# Largest abrasive for crack-free polishing

## 1. Statement and conventions

Grains of one diameter $d$ are pressed on a flat workpiece by a nominal pressure $p$, the total force per unit workpiece area.

- $\phi$: projected area fraction of the load-bearing grains. Each counts with its full cross-section $\pi d^2/4$, not with its contact area. Idle grains are not counted.
- $H$: hardness, the load divided by the projected area of a plastic contact.
- $K$: toughness, the value of the opening-mode stress intensity factor $K_I$ at which a crack advances. Tension is positive.
- $\lambda$: a pure number, defined by writing the cracking load of one grain as $P_c=\lambda K^4/H^3$.

**Statement.** If the load-bearing grains share the load equally and press normally through sharp, self-similar plastic contacts, under the premises of Section 6, polishing is crack-free for

$$d<d_{\max}=\sqrt{\frac{4\phi\lambda}{\pi p}}\;\frac{K^2}{H^{3/2}}. \tag{1}$$

Sections 2 to 5 solve a model with one grain and one crack coordinate, which gives both the form of $P_c$ and the value of $\lambda$. Section 6 derives (1) from the similarity of a plastic contact under normal load and compares.

## 2. The model: one grain, one crack

**Premises.**

1. *Load.* The surface is divided into identical cells, each with one load-bearing grain. The grains carry the whole pressure, and the slurry liquid carries none. The force $P$ on a grain is normal to the surface.
2. *Contact.* The grain keeps its shape and touches with a corner. The contact is plastic, with radius $a<d/2$ and $P=\pi a^2H$.
3. *Stress.* Below the contact, a plane containing the load axis is under tension. At distance $r$ from the point of highest tension, the normal stress on the uncracked plane is
$$\sigma(r)=\theta H\,s(r/b),\qquad b=\eta a,$$
with $s(u)=1-u$ for $u\le1$ and $s=0$ beyond. The pure numbers $\theta$ and $\eta$ are model parameters.
4. *Flaw.* One penny-shaped crack of radius $c$ lies in that plane, centred on $r=0$. Its $K_I$ is that of a crack in an unbounded, isotropic, linear elastic solid.
5. *Growth.* The crack advances quasi-statically when $K_I\ge K$ and is at rest otherwise. "Crack-free" means that no flaw advances, whatever its radius.

**Load per grain.** The number of load-bearing grains per unit area is $n=4\phi/(\pi d^2)$. Force balance, $p=nP$, gives

$$P=\frac{\pi d^2p}{4\phi}. \tag{2}$$

With premise 2, the contact radius and the radius of the tensile zone are

$$a=\frac d2\sqrt{\frac{p}{\phi H}},\qquad b=\frac{\eta d}{2}\sqrt{\frac{p}{\phi H}}. \tag{3}$$

The requirement $a<d/2$ becomes $p/\phi<H$.

The peak stress $\theta H$ does not contain $d$. A larger grain produces the same stress over a wider zone.

## 3. Driving force on the crack

For a penny crack under an axisymmetric normal stress, the weight-function formula of linear elastic fracture mechanics reads

$$K_I=\frac{2}{\sqrt{\pi c}}\int_0^c\frac{r\,\sigma(r)}{\sqrt{c^2-r^2}}\,dr. \tag{4}$$

Put $x=c/b$ and $r=c\sin t$. Then

$$K_I=\theta H\sqrt b\;g(x),\qquad g(x)=2\sqrt{\frac x\pi}\int_0^{\pi/2}s(x\sin t)\,\sin t\,dt. \tag{5}$$

**Crack inside the zone, $x\le1$.** The integrals of $\sin t$ and $\sin^2t$ over this interval are $1$ and $\pi/4$, so

$$g(x)=2\sqrt{\frac x\pi}\left(1-\frac{\pi x}{4}\right),\qquad g'(x)=\frac{1-3\pi x/4}{\sqrt{\pi x}}. \tag{6}$$

The derivative changes sign once, from positive to negative, at

$$x_*=\frac{4}{3\pi},\qquad g_*=g(x_*)=\frac{8}{3\sqrt3\,\pi}. \tag{7}$$

Numerically $x_*=$ 0.424 and $g_*=$ 0.490, so this maximum lies inside the zone.

**Crack beyond the zone, $x>1$.** The integral in (4) now stops at $r=b$. Its integrand and its prefactor both fall as $c$ rises, so $K_I$ falls. Hence (7) is the maximum over all crack radii:

$$K_{\max}=\frac{8}{3\sqrt3\,\pi}\,\theta H\sqrt b,\qquad\text{reached at}\quad c_m=\frac{4b}{3\pi}. \tag{8}$$

For $c\ll b$ the driving force rises as $\sqrt c$. For $c>c_m$ the crack front has moved so far into weaker stress that the driving force declines.

## 4. Threshold and largest grain

No flaw advances if $K_{\max}<K$. Equality fixes the critical zone radius $b_c$ and the radius $c_*$ of the first flaw to reach the growth condition:

$$b_c=\frac{27\pi^2}{64}\left(\frac{K}{\theta H}\right)^2,\qquad c_*=\frac{4b_c}{3\pi}=\frac{9\pi}{16}\left(\frac{K}{\theta H}\right)^2. \tag{9}$$

The critical contact radius is $a_c=b_c/\eta$. The cracking load $P_c=\pi a_c^2H$ is therefore

$$P_c=\lambda\frac{K^4}{H^3},\qquad \lambda=\frac{\pi}{\eta^2\theta^4}\left(\frac{27\pi^2}{64}\right)^2. \tag{10}$$

The powers come from two steps: the critical length scales as $(K/H)^2$, and the load is $H$ times the square of that length.

Insert $b$ from (3) into $b<b_c$ and solve for the diameter:

$$d<d_{\max}=\frac{27\pi^2}{32\,\eta\theta^2}\sqrt{\frac{\phi}{p}}\;\frac{K^2}{H^{3/2}}. \tag{11}$$

From (10), $\sqrt{4\lambda/\pi}=27\pi^2/(32\eta\theta^2)$. Thus (11) is (1), with $\lambda$ now expressed through the model parameters.

## 5. Grains above the limit

Let $D=d/d_{\max}$ at fixed $p$ and $\phi$. By (2), (3) and (8),

$$\frac{P}{P_c}=D^2,\qquad \frac{b}{b_c}=\frac{c_m}{c_*}=D,\qquad \frac{K_{\max}}{K}=\sqrt D.$$

**Which flaws grow.** With $y=\sqrt{c/c_m}$, equation (6) gives, for $c\le b$,

$$\frac{K_I}{K}=\sqrt D\;\frac{y\,(3-y^2)}{2}. \tag{12}$$

The condition $K_I=K$ is a cubic in $y$. The substitution $y=2\sin\psi$ turns $y(3-y^2)/2$ into $\sin3\psi$, so the cubic becomes $\sin3\psi=D^{-1/2}$. For $D\ge1$ the two crack radii are

$$c_-=4Dc_*\sin^2\psi_0,\qquad c_+=4Dc_*\sin^2\!\left(\frac\pi3-\psi_0\right),\qquad \psi_0=\frac13\arcsin\frac1{\sqrt D}. \tag{13}$$

The expression for $c_+$ requires $c_+\le b$, that is $K_I\le K$ at $x=1$. This holds for

$$D\le D_1=\left[\frac{g_*}{g(1)}\right]^2=\frac{16}{27\pi\,(1-\pi/4)^2},$$

where $D_1=$ 4.10. There are three cases.

- $D<1$: there is no root, and every flaw is at rest.
- $D=1$: the roots merge at $c_*$.
- $D>1$: a flaw between $c_-$ and $c_+$ grows and stops at $c_+$. Flaws outside this interval stay at rest.

So $d_{\max}$ is the largest bound that protects flaws of every radius.

**A floor on the flaw size.** Since $\sigma\le\theta H$, equation (4) gives $K_I\le2\theta H\sqrt{c/\pi}$. A flaw smaller than

$$c_G=\frac\pi4\left(\frac{K}{\theta H}\right)^2=\frac49\,c_* \tag{14}$$

does not grow under a grain of any size. The root $c_-$ tends to $c_G$ as $D\to\infty$.

The crack radius $c$, in units of $c_*$, is varied in the plot of $K_I/K$ from (4), for four grain sizes $D=d/d_{\max}$ at fixed $p$ and $\phi$. The curve for $D=1/2$ stays below the line $K_I=K$, and the curve for $D=1$ touches it at $c_*$. For $D=2$ and $D=4$ flaws grow between the two crossings $c_-$ and $c_+$, an interval that widens with $D$ but stays to the right of $c_G$.

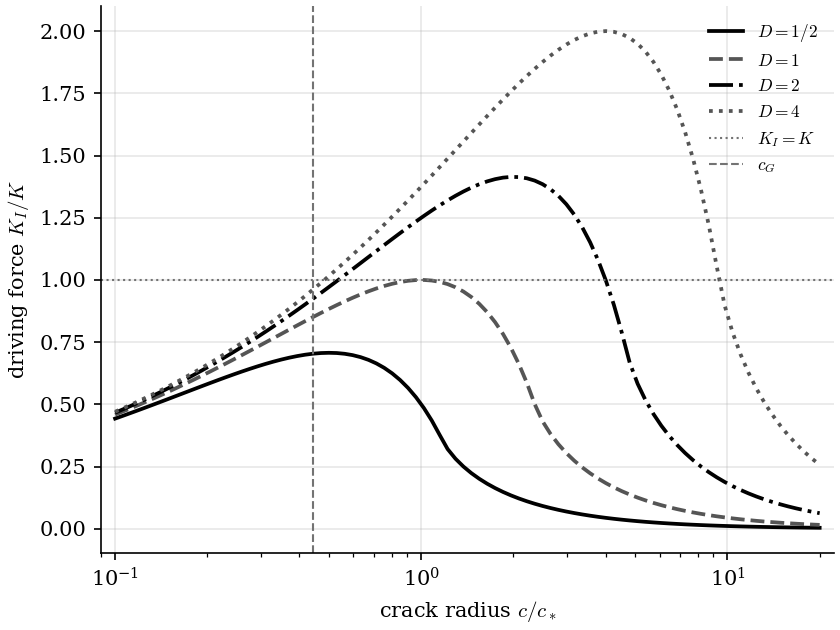

**Bounded flaws.** Suppose no flaw exceeds a radius $c_0$, with $c_G<c_0<c_*$. Because $K_I$ rises with $c$ up to $c_m$, the largest flaw starts first. Setting $y^2=c_0/(Dc_*)$ and $K_I=K$ in (12) gives its starting point:

$$D_0=\frac{c_0/c_*}{3-2\sqrt{c_*/c_0}}>1. \tag{15}$$

For $c_0=c_*/2$, $D_0=$ 2.91. For such a workpiece (1) is sufficient but not necessary.

## 6. Comparison with the general statement

Keep premises 1, 2 and 5. Replace premises 3 and 4 by similarity:

- The contact has no length other than $a$, so the stress is $H$ times a function of position divided by $a$. The pure numbers on which this function may depend are held fixed: the ratio $E/H$ of Young's modulus to hardness, Poisson's ratio $\nu$ and the shape of the corner.
- The crack has a fixed shape of size $c$, and its centre lies at a fixed position in units of $a$.

Linear elasticity and dimensions then give

$$K_I=H\sqrt a\;F(c/a),$$

with $F$ dimensionless. Assume that $F$ has a finite positive maximum $F_*$. The threshold $H\sqrt{a_c}\,F_*=K$ yields

$$a_c=\frac{K^2}{F_*^2H^2},\qquad P_c=\pi a_c^2H=\frac{\pi}{F_*^4}\,\frac{K^4}{H^3},\qquad \lambda=\frac{\pi}{F_*^4}. \tag{16}$$

Requiring $P<P_c$ in (2) gives $\pi d^2p/(4\phi)<\lambda K^4/H^3$, which is (1). The one-crack model is the case $F_*=\theta\sqrt\eta\,g_*$. At fixed $E/H$, $\nu$ and corner shape, similarity fixes the exponents, and the stress field enters through the single number $F_*$.

**Changing the profile.** Take two other shapes, again zero for $u>1$. For $x\le1$, equation (5) gives $g=2\sqrt{x/\pi}\,(1-2x^2/3)$ when $s=1-u^2$, and $g=2\sqrt{x/\pi}$ when $s=1$. In both cases $g$ falls for $x>1$, by the argument of Section 3. The maxima give:

| $s(u)$ for $u\le1$ | $x_*$ | $g_*$ | $\lambda\eta^2\theta^4=\pi/g_*^4$ | $d_{\max}$ relative to (11) |
|---|---|---|---|---|
| $1-u$ | $4/(3\pi)$ | $8/(3\sqrt3\,\pi)$ | 54.5 | 1 |
| $1-u^2$ | $\sqrt{3/10}$ | $\tfrac85(3/10)^{1/4}/\sqrt\pi$ | 15.8 | 0.538 |
| $1$ | $1$ | $2/\sqrt\pi$ | 1.94 | 0.189 |

The kernel of (4) is positive. Any profile with $s\le1$ inside the zone and $s\le0$ outside therefore has a $K_I$ no greater than that of the uniform profile. For this whole class,

$$\lambda\ge\frac{\pi^3}{16\,\eta^2\theta^4},$$

and the last row gives a diameter that is safe for all its members.

**Consequences of (1), at fixed $\lambda$.**

- Doubling $K$ multiplies $d_{\max}$ by 4. Doubling $H$ divides it by $2\sqrt2$: at equal toughness, the harder solid needs the finer abrasive.
- Pressure and coverage enter through $p/\phi$. At fixed $\phi$, four times the pressure halves $d_{\max}$. If $\phi$ is proportional to $p$, then $d_{\max}$ does not depend on $p$.
- Since $P=p/n$, the criterion is also $n>p/P_c$: a minimum number of load-bearing grains per unit area.
- If equal sharing is dropped and the most heavily loaded grain carries $w$ times the mean load, (2) gains a factor $w$ for that grain. The limit becomes $d_{\max}/\sqrt w$.

## 7. Numbers: alumina grains on sapphire

**Elastic constants.** Compiled values for corundum (temperature not stated) are $C_{11}=$ 497.4 GPa (Liu 2023) and $C_{12}=$ 162.8 GPa, $C_{13}=$ 116 GPa, $C_{33}=$ 500.9 GPa, $C_{44}=$ 146.8 GPa (Oses 2018). Grain and workpiece are both modelled as isotropic, with the Voigt averages for the bulk and shear moduli:

$$B=\frac{2C_{11}+2C_{12}+4C_{13}+C_{33}}{9},\qquad \mu=\frac{7C_{11}-5C_{12}-4C_{13}+2C_{33}+12C_{44}}{30}.$$

These give $B=$ 254 GPa and $\mu=$ 166 GPa. In terms of Young's modulus $E$ and Poisson's ratio $\nu$, the plane-strain modulus is

$$E'=\frac{E}{1-\nu^2}=\frac{4\mu\,(3B+\mu)}{3B+4\mu},$$

so $E'=$ 431 GPa.

**Assumed parameters.** The following are assumed, so the results below belong to the model and are not properties of sapphire:

- hardness $H=$ 20 GPa;
- fracture energy $\Gamma=$ 10 J/m², per unit crack area;
- stress parameters $\theta=$ 0.2 and $\eta=$ 1;
- load-bearing fraction $\phi=$ 0.001.

Irwin's plane-strain relation $K^2=\Gamma E'$ gives $K=$ 2.08 MPa m$^{1/2}$. The applied pressure is $p=$ 30 kPa.

**Threshold.**

| Quantity | Source | Value |
|---|---|---|
| Peak tension $\theta H$ | premise 3 | 4 GPa |
| Critical zone radius $b_c$ | (9) | 1.12 µm |
| First flaw to grow, $c_*$ | (9) | 0.476 µm |
| Flaw floor $c_G$ | (14) | 0.212 µm |
| Coefficient $\lambda$ | (10) | 3.40 × 10⁴ |
| Cracking load $P_c$ | (10) | 79.1 mN |
| Minimum grain density | $p/P_c$ | 37.9 cm⁻² |
| $d_{\max}$, one-crack model | (11) | 58.0 µm |
| $d_{\max}$, general statement | (1) | 58.0 µm |

By (3), $2a/d=$ 0.0387 for every $d$, so the requirement $a<d/2$ is met.

**Below and above the limit.** All rows have $D<D_1$, so (13) applies wherever roots exist.

| $D$ | $d$ (µm) | $P$ (mN) | $K_{\max}/K$ | $c_-$ (µm) | $c_+$ (µm) |
|---|---|---|---|---|---|
| 1/2 | 29.0 | 19.8 | 0.707 | none | none |
| 1 | 58.0 | 79.1 | 1 | 0.476 | 0.476 |
| 2 | 116 | 317 | 1.41 | 0.255 | 1.91 |
| 4 | 232 | 1270 | 2 | 0.230 | 4.47 |

At twice the limiting diameter, $\psi_0=\pi/12$ and a growing crack stops at $c_+=4c_*$.

**How sharp the corner must be.** Premise 2 requires a plastic contact. Give the corner a tip radius $\rho$. For a frictionless elastic sphere on a flat of the same solid, Hertz's law is $P=2E'a_e^3/(3\rho)$, with $a_e$ the elastic contact radius. The mean pressure is then

$$p_e=\frac{P}{\pi a_e^2}=\frac1\pi\left(\frac{2E'}{3\rho}\right)^{2/3}P^{1/3}.$$

Adopt $p_e\ge H$ as the criterion for a plastic contact. At the cracking load $P_c=\pi a_c^2H$ it becomes

$$\rho\le\frac{2E'a_c}{3\pi H},$$

which is 5.14 µm here, smaller than the grain radius $d_{\max}/2=$ 29.0 µm.

For a smooth sphere, $\rho=d/2$, and (2) gives

$$p_e=\left(\frac{4E'^2p}{9\pi^2\phi}\right)^{1/3},$$

independent of $d$. Its value is 6.31 GPa, below $H$, so smooth spheres do not satisfy premise 2 at this $p/\phi$. 